\section*{Chemical vapour transport: direction, optimum temperature and rate}

\subsection*{Setting and result}

A closed tube holds a solid semiconductor A and a gas. One end is at $T_h$, the other at $T_c<T_h$. The two ends are joined by a diffusion path of length $s$ and cross-section $q$. The solid dissolves in the gas at one end and is deposited at the other through
\begin{equation}
i\,\mathrm{A(s)}+k\,\mathrm{B(g)}\rightleftharpoons j\,\mathrm{C(g)},\qquad i,j,k>0. \label{rx}
\end{equation}

The following conventions hold throughout. $\Delta H^\circ$ and $\Delta S^\circ$ belong to reaction (\ref{rx}) as written and do not depend on temperature. The solid is pure, the gas is ideal, and the total pressure $P$ is uniform. The standard pressure is $p^\circ$. The mole fraction of C is $x$, so $p_C=xP$ and $p_B=(1-x)P$. The differences $\Delta T$, $\Delta x$ and $\Delta p_C$ are hot end minus cold end, and $T$ without index is the mean of $T_h$ and $T_c$. The flux $r$ counts moles of reaction (\ref{rx}) carried from hot to cold per unit area and time. The transport rate of A is therefore $\dot n_A=i\,q\,r$, positive from hot to cold.

With the abbreviation
\begin{equation}
N(x)=j(1-x)+kx, \label{N}
\end{equation}
the result has four parts.

\begin{enumerate}
\item Direction: A moves from hot to cold if $\Delta H^\circ>0$ and from cold to hot if $\Delta H^\circ<0$.
\item Pressure difference, to first order in $\Delta T$:
\begin{equation}
\Delta p_C=\frac{dp_C}{d\ln K}\,\frac{\Delta H^\circ\,\Delta T}{RT^2},\qquad \frac{dp_C}{d\ln K}=P\,\frac{x(1-x)}{N}. \label{dp}
\end{equation}
\item Rate, to the same order, with diffusion coefficient $D$:
\begin{equation}
\dot n_A=\frac{i}{N}\,\frac{D\,q\,\Delta p_C}{s\,RT},\qquad\mbox{and for } j=k:\quad \dot n_A=\frac{i}{j}\,\frac{D\,q\,\Delta p_C}{s\,RT}. \label{rate}
\end{equation}
\item Optimum: the composition factor of the rate is largest at $x^*=j/(j+k)$, which is reached at
\begin{equation}
T^*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K^*},\qquad K^*=\frac{j^{\,j}}{k^{\,k}}\,(j+k)^{k-j}\left(\frac{P}{p^\circ}\right)^{j-k}. \label{Topt}
\end{equation}
For $j=k$ this is $K^*=1$ and $T^*=\Delta H^\circ/\Delta S^\circ$. The optimum exists if (\ref{Topt}) gives a positive $T^*$.
\end{enumerate}

\subsection*{Route 1: mass action and diffusion with net flow}

\paragraph{Step 1: composition at each end.} The gas at each end is in equilibrium with the solid. The law of mass action reads
\begin{equation}
K=\frac{(p_C/p^\circ)^j}{(p_B/p^\circ)^k}=\frac{x^j}{(1-x)^k}\left(\frac{P}{p^\circ}\right)^{j-k}. \label{K}
\end{equation}
Take the logarithm and differentiate at constant $P$:
\begin{equation}
\frac{d\ln K}{dx}=\frac{j}{x}+\frac{k}{1-x}=\frac{N}{x(1-x)}. \label{dK}
\end{equation}
The right side is positive, so $x$ rises with $K$. The inverse of (\ref{dK}), multiplied by $P$, is the derivative in (\ref{dp}).

The van 't Hoff equation $d\ln K/dT=\Delta H^\circ/RT^2$ gives $\Delta\ln K=\Delta H^\circ\Delta T/RT^2$ to first order. The chain rule then yields (\ref{dp}). Because $K$ is monotonic in $T$, the sign of $\Delta p_C$ is that of $\Delta H^\circ$ for any size of $\Delta T$.

\paragraph{Step 2: flux between the ends.} Let $z$ run from the hot end to the cold end. Reaction takes place at the ends alone and the state is steady, so the molar fluxes are $J_C=jr$ and $J_B=-kr$ at every $z$. Their sum $(j-k)r$ is a net flow that carries C along. With $c=P/RT$ the diffusion law for a binary gas is
\begin{equation}
J_C=x\,(J_C+J_B)-cD\,\frac{dx}{dz}. \label{fick}
\end{equation}
Insert the fluxes and collect the terms in $r$:
\begin{equation}
r\,[\,j-(j-k)x\,]=r\,N(x)=-cD\,\frac{dx}{dz}. \label{stefan}
\end{equation}
Since $N$, $c$ and $D$ are positive, $r$ has the sign of $x_h-x_c$, which is the sign of $\Delta H^\circ$. This proves the direction rule.

Take $cD$ at the mean temperature and integrate over the path:
\begin{equation}
r=\frac{cD}{s}\int_{x_c}^{x_h}\frac{dx}{N(x)}=\frac{cD}{s}\,\frac{1}{j-k}\,\ln\frac{N(x_c)}{N(x_h)}\qquad(j\neq k). \label{log}
\end{equation}
To first order in $\Delta x$ the integral is $\Delta x/N$. With $cP^{-1}=1/RT$ this is the first form of (\ref{rate}). For $j=k$ there is no net flow, $N=j$ is constant, and the second form follows without expanding in $\Delta x$.

\paragraph{Step 3: optimum.} Insert (\ref{dp}) in (\ref{rate}):
\begin{equation}
r=\frac{cD}{s}\,g(x)\,\frac{\Delta H^\circ\Delta T}{RT^2},\qquad g(x)=\frac{x(1-x)}{N^2}. \label{g}
\end{equation}
Differentiate $\ln g$ with respect to $x$ and divide by (\ref{dK}):
\begin{equation}
\frac{d\ln g}{d\ln K}=\frac{j-(j+k)x}{N^2}. \label{dg}
\end{equation}
This is positive below $x^*=j/(j+k)$ and negative above it, so $g$ has its maximum there. Its value is $g(x^*)=1/(4jk)$. Putting $x^*$ into (\ref{K}) gives $K^*$, and $\ln K=\Delta S^\circ/R-\Delta H^\circ/RT$ gives (\ref{Topt}).

For $j\neq k$ the composition factor of the pressure difference has a different optimum condition. The factor $x(1-x)/N$ in (\ref{dp}) is largest at $x/(1-x)=\sqrt{j/k}$. For $j=k$ both conditions give $x=1/2$ and $K=1$.

\paragraph{Step 4: temperature and pressure in the prefactor.} Assume the model law
\begin{equation}
D=D_0\,\frac{p^\circ}{P}\left(\frac{T}{T_0}\right)^{9/5}. \label{D}
\end{equation}
At a fixed $\Delta p_C$ the rate (\ref{rate}) with $j=k$ then scales as $D/T\propto T^{4/5}/P$. If the composition is fixed instead, $\Delta p_C$ is proportional to $P$ and the pressure cancels: in (\ref{g}) the product $cD$ contains no $P$.

At fixed $\Delta T$ the full temperature dependence of (\ref{g}) is $T^{-6/5}g$. Setting the derivative of its logarithm to zero and using (\ref{dg}) gives
\begin{equation}
\frac{j-(j+k)x}{N^2}=\frac{6}{5}\,\frac{RT}{\Delta H^\circ}. \label{full}
\end{equation}
For $\Delta H^\circ>0$ the solution has $x<x^*$, hence a smaller $K$ and a temperature below $T^*$. Equation (\ref{full}) approaches $x=x^*$ as $RT/|\Delta H^\circ|$ tends to zero.

\subsection*{Route 2: Gibbs-energy curvature and entropy balance}

This route uses neither the van 't Hoff equation nor the diffusion law (\ref{fick}). It finds the composition from the minimum of the Gibbs energy, and the rate from the entropy that the transport produces.

\paragraph{Step 1: how the minimum shifts with temperature.} Let $n$ moles of gas stand over excess solid, and let the reaction advance by $\xi$ moles. The slope of the Gibbs energy is
\begin{equation}
G_\xi=\Delta H^\circ-T\Delta S^\circ+RT\ln Q,\qquad Q=\frac{x^j}{(1-x)^k}\left(\frac{P}{p^\circ}\right)^{j-k}. \label{G1}
\end{equation}
Equilibrium means $G_\xi=0$. At fixed $\xi$ the derivative of the slope with respect to temperature is $G_{\xi T}=(G_\xi-\Delta H^\circ)/T$, which at equilibrium equals $-\Delta H^\circ/T$. Keeping $G_\xi=0$ while $T$ changes requires
\begin{equation}
\frac{d\xi}{dT}=-\frac{G_{\xi T}}{G_{\xi\xi}}=\frac{\Delta H^\circ}{T\,G_{\xi\xi}}. \label{shift}
\end{equation}
For the curvature, use $dn_C=j\,d\xi$, $dn_B=-k\,d\xi$ and $dn=(j-k)\,d\xi$:
\begin{equation}
G_{\xi\xi}=RT\left[\frac{j^2}{n_C}+\frac{k^2}{n_B}-\frac{(j-k)^2}{n}\right]=\frac{RT}{n}\,\frac{N^2}{x(1-x)}>0. \label{G2}
\end{equation}
The same relations give $dx/d\xi=N/n$. Multiplying this by (\ref{shift}) yields
\begin{equation}
\frac{dx}{dT}=\frac{x(1-x)}{N}\,\frac{\Delta H^\circ}{RT^2}, \label{dxdT}
\end{equation}
which is (\ref{dp}) after multiplication by $P\,\Delta T$.

\paragraph{Step 2: entropy released by moving the solid.} The gas stream carries the enthalpy flux $r(jh_C-kh_B)=r(ih_A+\Delta H^\circ)$, where $h$ denotes molar enthalpies. The hot end therefore takes the heat $r\Delta H^\circ$ per unit area and time from its surroundings, and the cold end gives the same amount back.

Along the path the stream exchanges the heat $r\,i\,dh_A$ with the wall at the local temperature. The resulting entropy change of the wall cancels the change in entropy of the solid, which starts at $T_h$ and ends at $T_c$. Heat conduction produces entropy separately, since thermal diffusion is left out. What remains for the transport is
\begin{equation}
\Sigma=r\,\Delta H^\circ\left(\frac{1}{T_c}-\frac{1}{T_h}\right). \label{Sig}
\end{equation}

\paragraph{Step 3: entropy produced by friction.} The reactions at the ends are at equilibrium and produce no entropy. The production comes from the drag between B and C, which move with mean velocities $v_B$ and $v_C$. In the Maxwell--Stefan description the drag dissipates the power $cRT\,x(1-x)(v_C-v_B)^2/D$ per unit volume. The steady fluxes fix the relative velocity:
\begin{equation}
v_C-v_B=\frac{jr}{cx}+\frac{kr}{c(1-x)}=\frac{r}{c}\,\frac{N}{x(1-x)}. \label{v}
\end{equation}
Divide the power by $T$, integrate over the path and equate the result to (\ref{Sig}):
\begin{equation}
r\,\Delta H^\circ\left(\frac{1}{T_c}-\frac{1}{T_h}\right)=r^2R\int_0^s\frac{N^2}{cD\,x(1-x)}\,dz. \label{bal}
\end{equation}
By (\ref{dxdT}) the two ends differ in composition when $\Delta H^\circ\neq0$, so the gases interdiffuse and $r\neq0$. The right side is then positive, and $r$ must have the sign of $\Delta H^\circ$. The direction rule is thus a consequence of the second law.

Dividing by $r$ gives the flux as a thermal driving force over a friction resistance:
\begin{equation}
r=\frac{\Delta H^\circ\,(1/T_c-1/T_h)}{R\int_0^s N^2\,dz/[\,cD\,x(1-x)\,]}. \label{ohm}
\end{equation}
To first order in $\Delta T$ the bracket is $\Delta T/T^2$ and the integrand may be taken at the mean state. The result is (\ref{g}). Eliminating $\Delta H^\circ\Delta T$ with (\ref{dxdT}) gives both forms of (\ref{rate}).

\paragraph{Step 4: least friction.} The composition enters the resistance through
\begin{equation}
\frac{N^2}{x(1-x)}=4jk+\frac{[\,j(1-x)-kx\,]^2}{x(1-x)}\;\geq\;4jk. \label{agm}
\end{equation}
The bound is reached when $j(1-x)=kx$, that is at $x^*=j/(j+k)$. Setting $G_\xi=0$ in (\ref{G1}) at this composition, where $Q=K^*$, gives (\ref{Topt}).

\subsection*{What each route assumes}

Both routes assume a single reaction, a pure solid, an ideal gas at uniform pressure, constant $\Delta H^\circ$ and $\Delta S^\circ$, equilibrium at both ends, a steady state and no thermal diffusion. Both obtain the first-order rate by evaluating $cD$ and $x$ at the mean state.

Route 1 further assumes the van 't Hoff equation and the diffusion law (\ref{fick}). Its integrated form (\ref{log}) needs a constant $cD$ but no small $\Delta x$.

Route 2 further assumes the Maxwell--Stefan drag law, a gas in thermal contact with the wall at each $z$, and an entropy balance in which conduction and transport separate. Its form (\ref{ohm}) allows $cD$ to vary along the path, but the profile $x(z)$ must be known.

\subsection*{Worked model: zinc sulfide with iodine}

The model admits one reaction,
\begin{equation}
\mathrm{ZnS(s)}+\mathrm{I_2(g)}\rightleftharpoons\mathrm{ZnI_2(g)}+\frac12\,\mathrm{S_2(g)}, \label{zns}
\end{equation}
and gives all pairs of gases the same $D$. The tube is charged with stoichiometric ZnS and iodine alone.

\paragraph{Reduction to one product.} The net flow is $r/2$, and the diffusion law for each product shows that $w=x_{\mathrm{ZnI_2}}-2x_{\mathrm{S_2}}$ obeys $cD\,dw/dz=rw/2$. Hence $w$ keeps one sign along the tube. The charge requires the integral of $cw$ to vanish, so $w=0$ everywhere. The products therefore behave as one gas C with $i=k=1$ and $j=3/2$, of which two thirds is $\mathrm{ZnI_2}$ and one third $\mathrm{S_2}$.

Let $K_r$ and $\Delta S_r^\circ$ belong to (\ref{zns}). Inserting the two partial pressures gives
\begin{equation}
K_r=\frac{2}{3\sqrt3}\,K,\qquad \Delta S^\circ=\Delta S_r^\circ-R\ln\frac{2}{3\sqrt3}, \label{lump}
\end{equation}
while $\Delta H^\circ$ is unchanged.

\paragraph{Inputs.} The ends are at 1175 K and 1125 K, with $P=p^\circ=$ 100 kPa, $s=$ 10 cm and $q=$ 2 cm$^2$. Assumed model parameters are $\Delta H^\circ=$ 130 kJ/mol, $\Delta S_r^\circ=$ 105 J/(mol K), and $D_0=$ 0.05 cm$^2$/s at $T_0=$ 300 K in (\ref{D}). The numbers below are results of this model.

\paragraph{Direction and pressure difference.} Since the assumed $\Delta H^\circ$ is positive, ZnS moves from hot to cold. Equation (\ref{lump}) gives $\Delta S^\circ=$ 112.9 J/(mol K). At the mean temperature of 1150 K this means $K=$ 0.987, and (\ref{K}) gives $x=$ 0.567. Equation (\ref{dp}) yields $\Delta p_C=$ 11.9 kPa, of which 7.95 kPa is the difference in $\mathrm{ZnI_2}$ pressure. Solving (\ref{K}) separately at the two ends gives $\Delta p_C=$ 11.9 kPa.

\paragraph{Optimum temperature.} Here $x^*=3/5$ and $K^*=$ 1.16, so (\ref{Topt}) gives $T^*=$ 1164 K. Including the prefactor through (\ref{full}) lowers the optimum mean temperature to 1142 K. Because $j>k$, a lower pressure lowers $K^*$ and with it $T^*$: at one tenth of the pressure, $T^*=$ 1072 K.

Step 4 of Route 1, which adds the prefactor to the optimum, is illustrated by the first-order rate $\dot n_A$ plotted against the mean temperature for $P=$ 100 kPa and 10 kPa, with $\Delta T=$ 50 K and all other inputs held fixed. Each curve has its maximum slightly below the marked $T^*$, and the lower pressure moves the whole curve to lower temperatures.

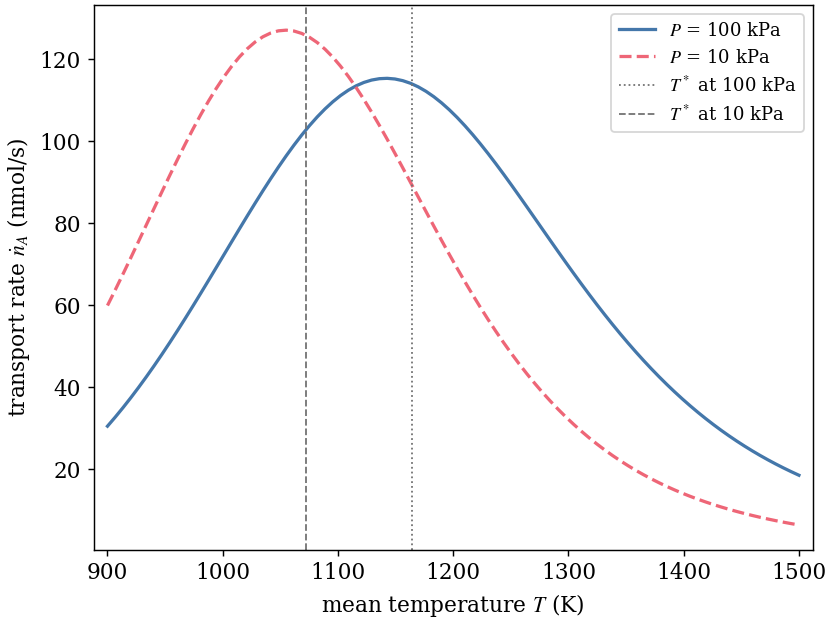

\paragraph{Rate.} Equation (\ref{D}) gives $D=$ 0.562 cm$^2$/s at the mean temperature. With a mass of 97.4 amu per ZnS unit, the first-order rate moves 404 mg in 36000 s. The integrated form (\ref{log}) gives 402 mg. The two agree within 2 per cent, and both carry ZnS towards the cold end.